**Conventions.** The five real $d$ orbitals are $R(r)\varphi_m(\mathbf n)$, with one real radial function $R$ and $\mathbf n=(x,y,z)$ on the unit sphere. The interaction depends on the distance between the electrons alone. After radial integration its angular kernel is $V=\sum_k F^kP_k(\mathbf n\cdot\mathbf n')$. The superscripted Slater integrals $F^0,F^2,F^4$ are energies, and superscripts on $F$ are labels, never powers. Products of two $l=2$ functions contain $k=0,2,4$, so no other $F^k$ enters. For two orbital products write

$$(\rho|\sigma)=\iint\rho(\mathbf n)\,V\,\sigma(\mathbf n')\,d\Omega\,d\Omega'.$$

For distinct $t_{2g}$ orbitals $a,b$ the Kanamori parameters are $U_K=(aa|aa)$, $U'=(aa|bb)$ and $J_K=(ab|ab)$. The letters $U$ and $J$ without index are the shell averages defined in note 3.

## 1. At the line “$U_K=F^0+\frac{4}{49}(F^2+F^4)$, $\;J_K=\frac{3}{49}F^2+\frac{20}{441}F^4$”

**Problem.** Obtain both sets of coefficients from polynomials in $x,y,z$.

**Solution.** The addition theorem gives $\int P_k(\mathbf n\cdot\mathbf n')\sigma(\mathbf n')d\Omega'=\frac{4\pi}{2k+1}\sigma_k(\mathbf n)$, where $\sigma_k$ is the degree-$k$ part of $\sigma$. The normalised orbitals are $\sqrt{15/4\pi}$ times $xy$, $yz$ and $zx$. With $\rho=\frac{15}{4\pi}f$, $\sigma=\frac{15}{4\pi}g$ and $\langle\cdot\rangle$ the average over the sphere,

$$(\rho|\sigma)=\sum_k\frac{15^2}{2k+1}F^k\langle f_kg_k\rangle .$$

What remains is to split a quartic polynomial as $f=f_4+r^2f_2+r^4f_0$ with harmonic $f_k$. The Laplacian does this, since $\nabla^2(r^2f_2)=14f_2$ and $\nabla^2r^4=20r^2$.

*Exchange.* Take $f=(xy)(yz)=xy^2z$. It is odd in $x$, so $f_0=0$. From $\nabla^2f=2xz$ follows $f_2=xz/7$. The required averages are $\langle x^2z^2\rangle=\frac1{15}$ and $\langle x^2y^4z^2\rangle=\frac1{315}$. Parts of different degree are orthogonal, so

$$\langle f_2^2\rangle=\frac1{49\cdot15},\qquad \langle f_4^2\rangle=\frac1{315}-\frac1{735}=\frac4{2205}.$$

Multiplication by $15^2/5$ and $15^2/9$ gives $\frac3{49}$ and $\frac{20}{441}$.

*Same orbital.* Take $f=x^2y^2$, with $f_0=\langle f\rangle=\frac1{15}$. Now $\nabla^2f=2(x^2+y^2)$, and subtraction of $20r^2f_0$ leaves $14f_2=2(r^2/3-z^2)$. Hence

$$\langle f_2^2\rangle=\frac1{49}\left(\frac15-\frac19\right)=\frac4{2205}.$$

With $\langle x^4y^4\rangle=\frac1{105}$,

$$\langle f_4^2\rangle=\frac1{105}-\frac1{225}-\frac4{2205}=\frac4{1225}.$$

The three weights are then $1$, $\frac4{49}$ and $\frac4{49}$. The equal coefficients of $F^2$ and $F^4$ in $U_K$ are thus a result of the integration, while those in $J_K$ differ.

## 2. At the line “$U'=U_K-2J_K$”

**Problem.** Derive this relation without evaluating another integral, and identify the symmetry that it uses.

**Solution.** Let $a=yz$ and $b=zx$, both normalised. A rotation by an eighth of a turn about $z$ carries $a$ into $(a+b)/\sqrt2$, up to the sign of $b$. The kernel $V$ is invariant under every rotation, so the rotated orbital has the same self-interaction $U_K$. Expansion of its density, $\frac12(a^2+b^2+2ab)$, gives

$$U_K=\frac14\left(2U_K+2U'+4J_K\right).$$

The cross terms $(aa|ab)$ and $(bb|ab)$ vanish because $ab$ is odd in $x$ and $V$ is invariant under reflection. Solving for $U'$ yields

$$U'=U_K-2J_K=F^0-\frac2{49}F^2-\frac4{441}F^4 .$$

An eighth of a turn does not map an octahedron onto itself. The step therefore rests on the spherical kernel and on the common radial function, beyond the cubic symmetry of the site.

## 3. At the line “$U=F^0$, $\;J=(F^2+F^4)/14$”

**Problem.** Define $U$ and $J$ by averages over the whole $d$ shell, derive the 14, and find the mean exchange integral between distinct real orbitals.

**Solution.** The definitions are

$$U=\frac1{25}\sum_{m,m'}(mm|m'm'),\qquad U-J=\frac1{20}\sum_{m\ne m'}\left[(mm|m'm')-(mm'|mm')\right].$$

The first sum uses $\sum_m\varphi_m^2=5/4\pi$. A constant density selects $k=0$, so the sum is $25F^0$ and $U=F^0$.

The exchange sum uses $\sum_m\varphi_m(\mathbf n)\varphi_m(\mathbf n')=\frac5{4\pi}P_2(\mathbf n\cdot\mathbf n')$:

$$\sum_{m,m'}(mm'|mm')=25\sum_kF^kI_k,\qquad I_k=\frac12\int_{-1}^1P_2(t)^2P_k(t)\,dt .$$

The integrals are $I_0=\frac15$ and $I_2=I_4=\frac2{35}$. The sum is therefore $5F^0+\frac{10}7(F^2+F^4)$. In the definition of $U-J$ the terms with $m=m'$ may be added, since they cancel. Then

$$U-J=\frac1{20}\left[25F^0-5F^0-\frac{10}7(F^2+F^4)\right]=F^0-\frac{F^2+F^4}{14}.$$

This $J$ is not the mean of the exchange integrals between distinct real orbitals. To find that mean, remove the five self-interactions from the exchange sum. Those of $xy,yz,zx$ are $U_K$. The orbital $x^2-y^2$ is a rotated $xy$ and has the same value. For $3z^2-r^2$ the density is $\frac5{4\pi}P_2(\cos\theta)^2$, and the projection rule of note 1 gives the coefficients $25I_k^2$. These are $1,\frac4{49},\frac4{49}$, so all five orbitals share

$$U_K=F^0+\frac4{49}\cdot14J=U+\frac87J .$$

The mean over the 20 ordered pairs is

$$\frac1{20}\left[5U+20J-5\left(U+\frac87J\right)\right]=\frac57J .$$

The definition of $J$ subtracts a mean over distinct pairs from $U$, and $U$ itself contains the larger same-orbital repulsions. That is the source of the difference between $J$ and $\frac57J$.

## 4. At the line “$U=A+\frac75C$, $\;J=\frac72B+\frac75C$”

**Problem.** Translate $U$, $J$ and the three Kanamori parameters into Racah parameters.

**Solution.** The Racah parameters are defined by

$$A=F^0-\frac{F^4}9,\qquad B=\frac{F^2}{49}-\frac{5F^4}{441},\qquad C=\frac{5F^4}{63}.$$

Inversion starts from the last one:

$$F^4=\frac{63}5C,\qquad F^2=49B+7C,\qquad F^0=A+\frac75C .$$

The last equation is $U$. For $J$, the sum $F^2+F^4=49B+\frac{98}5C$ is divided by 14, which gives $\frac72B+\frac75C$. Insertion into notes 1 and 2 gives

| parameter | Slater form | Racah form |
|---|---|---|
| $U_K$ | $F^0+\frac4{49}F^2+\frac4{49}F^4$ | $A+4B+3C$ |
| $U'$ | $F^0-\frac2{49}F^2-\frac4{441}F^4$ | $A-2B+C$ |
| $J_K$ | $\frac3{49}F^2+\frac{20}{441}F^4$ | $3B+C$ |

The mean exchange of note 3 is $\frac57J=\frac52B+C$. Hence

$$J_K=\frac57J+\frac B2 .$$

For $B>0$ the exchange within $t_{2g}$ lies above the mean over all pairs of real $d$ orbitals.

## 5. At the factor between $J_K$ and $J$

**Problem.** Express $J_K/J$ through $\rho=F^4/F^2$. Decide whether $U$ and $J$ alone fix the Kanamori parameters.

**Solution.** Divide the expressions for $J_K$ and $J$ by $F^2$:

$$\kappa(\rho)=\frac{J_K}J=\frac{14\left(\frac3{49}+\frac{20}{441}\rho\right)}{1+\rho}=\frac{2(27+20\rho)}{63(1+\rho)} .$$

Its derivative is $-\frac{2}{9(1+\rho)^2}$, so $\kappa$ falls as $\rho$ grows, starting from $\frac67$ at $\rho=0$. At an assumed ratio $\rho=$ 0.625 it is $\kappa=$ 0.772.

The relation $U_K=U+\frac87J$ needs no ratio. The relation $J_K=\kappa J$ does. Two shell averages therefore fix $U_K$, and a third datum such as $\rho$ is needed for $J_K$ and $U'$. In the opposite direction, $U_K$ and $J_K$ with a given $\rho$ return $J=J_K/\kappa$ and $U=U_K-\frac{8}{7\kappa}J_K$.

## 6. At the term energies of a $t_{2g}$ shell

**Problem.** Bring the $t_{2g}$ interaction into a form that gives the energy of any term from its electron number and quantum numbers.

**Solution.** An interaction integral over four $t_{2g}$ orbitals survives when the product of all four is even in $x$, $y$ and $z$. The orbital labels then occur in pairs, which leaves $U_K$, $U'$ and $J_K$. With $X_{ab\sigma}=c^\dagger_{a\sigma}c_{b\sigma}+c^\dagger_{b\sigma}c_{a\sigma}$ the interaction is

$$H=U_K\sum_an_{a\uparrow}n_{a\downarrow}+U'\sum_{a\ne b}n_{a\uparrow}n_{b\downarrow}+(U'-J_K)\sum_{a<b,\sigma}n_{a\sigma}n_{b\sigma}+J_K\sum_{a<b}X_{ab\uparrow}X_{ab\downarrow}.$$

The last sum contains both the spin flip and the pair transfer.

Treat the labels $yz,zx,xy$ as the components of a vector, and let $\mathbf L$ generate rotations of this vector. One electron then has $L=1$. Two electrons form three kinds of states:

- Antisymmetric orbital part: $S=1$, $L=1$, energy $U'-J_K=U_K-3J_K$.
- Symmetric traceless orbital part: $S=0$, $L=2$. The states $ab+ba$ have energy $U'+J_K$, the states of type $aa-bb$ have $U_K-J_K$, and note 2 makes these equal.
- The sum $aa+bb+cc$: $S=0$, $L=0$, energy $U_K+2J_K$.

All three energies, and the zero for one electron, are reproduced by

$$H=(U_K-3J_K)\frac{N(N-1)}2+\frac52J_KN-2J_K\mathbf S^2-\frac12J_K\mathbf L^2 ,$$

with $\mathbf S^2$ and $\mathbf L^2$ in units of $\hbar^2$. Both sides contain at most two-body operators. Such operators are fixed by their action on zero, one and two electrons, so the equality holds for every $N$.

## 7. At the application to Sr₂RuO₄, $t_{2g}^4$

**Problem.** Count the $d$ electrons of Ru. For an isolated $t_{2g}^4$ shell with assumed averages $U=$ 2.5 eV and $J=$ 0.5 eV and the ratio $\rho$ of note 5, find the Kanamori parameters, the term splittings and the charge gap

$$\Delta=E_5+E_3-2E_4,$$

where $E_N$ is the lowest energy with $N$ electrons. Then find the error made when $U$ and $J$ are inserted as if they were $U_K$ and $J_K$.

**Solution.** Formal charges $+2$ for Sr and $-2$ for O leave Ru with $8-4=+4$. Ruthenium has eight valence electrons, so four remain. The model places all four in degenerate $t_{2g}$ orbitals and omits spin–orbit coupling and hopping. Its numbers belong to this model shell.

*Conversion.* The averages give $F^2=14J/(1+\rho)$ and $F^4=\rho F^2$, and the table of note 4 does the rest.

| quantity | value in eV |
|---|---|
| $F^2$ | 4.31 |
| $F^4$ | 2.69 |
| $A$ | 2.20 |
| $B$ | 0.0574 |
| $C$ | 0.214 |
| $U_K$ | 3.07 |
| $U'$ | 2.30 |
| $J_K$ | 0.386 |

*Terms of $t_{2g}^4$.* Four electrons are two holes in the filled shell, so the allowed pairs $(S,L)$ are those of two electrons. Note 6 gives

$$E(1,1)=6U_K-13J_K,\quad E(0,2)=6U_K-11J_K,\quad E(0,0)=6U_K-8J_K .$$

Since $J_K>0$, the triplet is lowest. The singlets lie $2J_K=$ 0.772 eV and $5J_K=$ 1.93 eV above it.

*Neighbouring charge states.* For $N=3$ the candidates are $S=\frac32$, $L=0$ and $S=\frac12$ with $L\le2$. The spin and orbital terms contribute $-\frac{15}2J_K$ in the first case and no less than $-\frac92J_K$ in the second. The quartet is lowest, with $E_3=3U_K-9J_K$. For $N=5$ there is one hole, $S=\frac12$ and $L=1$, so $E_5=10U_K-20J_K$. Therefore

$$\Delta=(10U_K-20J_K)+(3U_K-9J_K)-2(6U_K-13J_K)=U_K-3J_K .$$

In Racah parameters this is $(A+4B+3C)-3(3B+C)=A-5B$, from which $C$ has dropped out. The model value is $\Delta=$ 1.91 eV.

*Unconverted insertion.* Reading $U$ and $J$ as Kanamori parameters would give $U-3J=$ 1 eV. The correct gap in terms of the averages is

$$\Delta=U+\left(\frac87-3\kappa\right)J ,$$

so the unconverted value is too low by

$$\left[\frac87+3(1-\kappa)\right]J .$$

For this shell the shortfall is 0.914 eV. Both parts have the same sign: the insertion misses the rise from $U$ to $U_K$ and overstates the exchange. It also puts the first singlet at $2J=$ 1 eV instead of $2J_K$.

How does the error in the charge gap grow with $J$? The plot compares the correct $\Delta$ with the unconverted $U-3J$ at fixed $U=$ 2.5 eV and $\rho=$ 0.625. Both lines start from $U$ at $J=0$, but the unconverted one falls more steeply, so the shortfall widens in proportion to $J$.

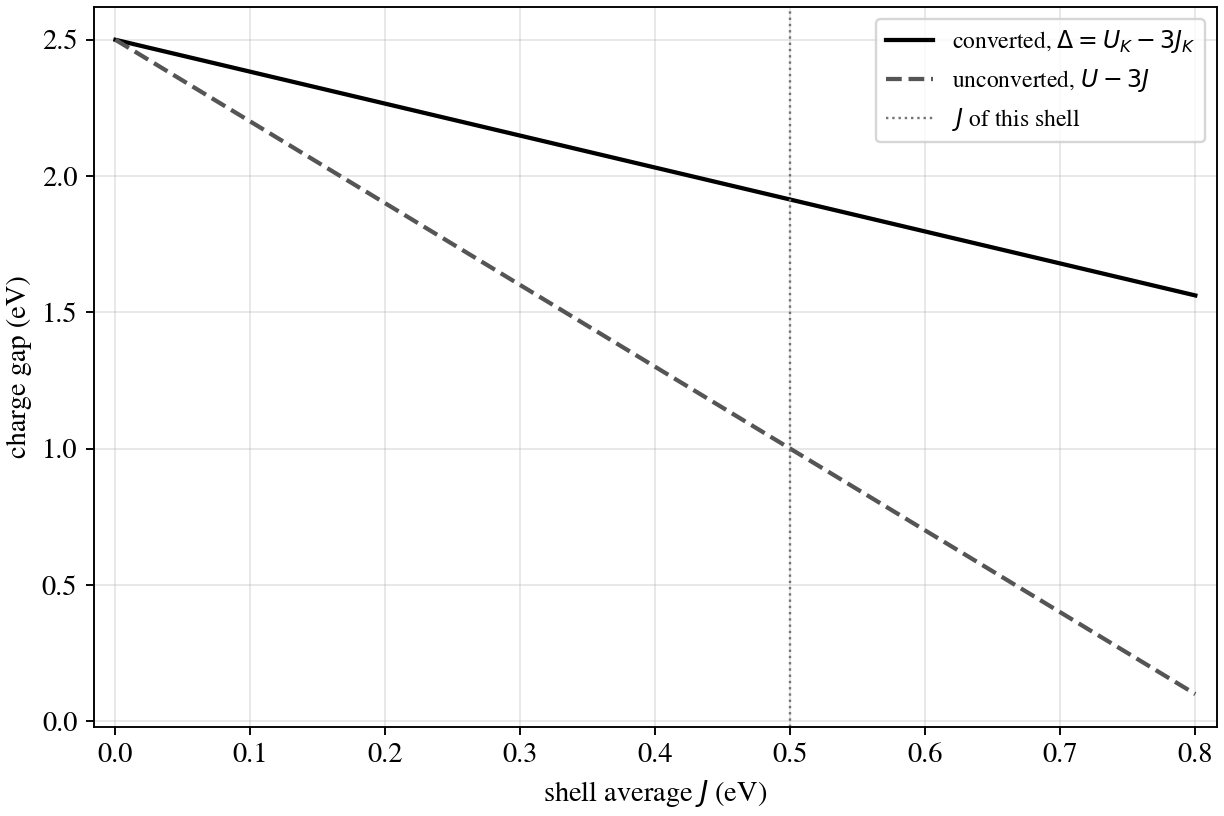

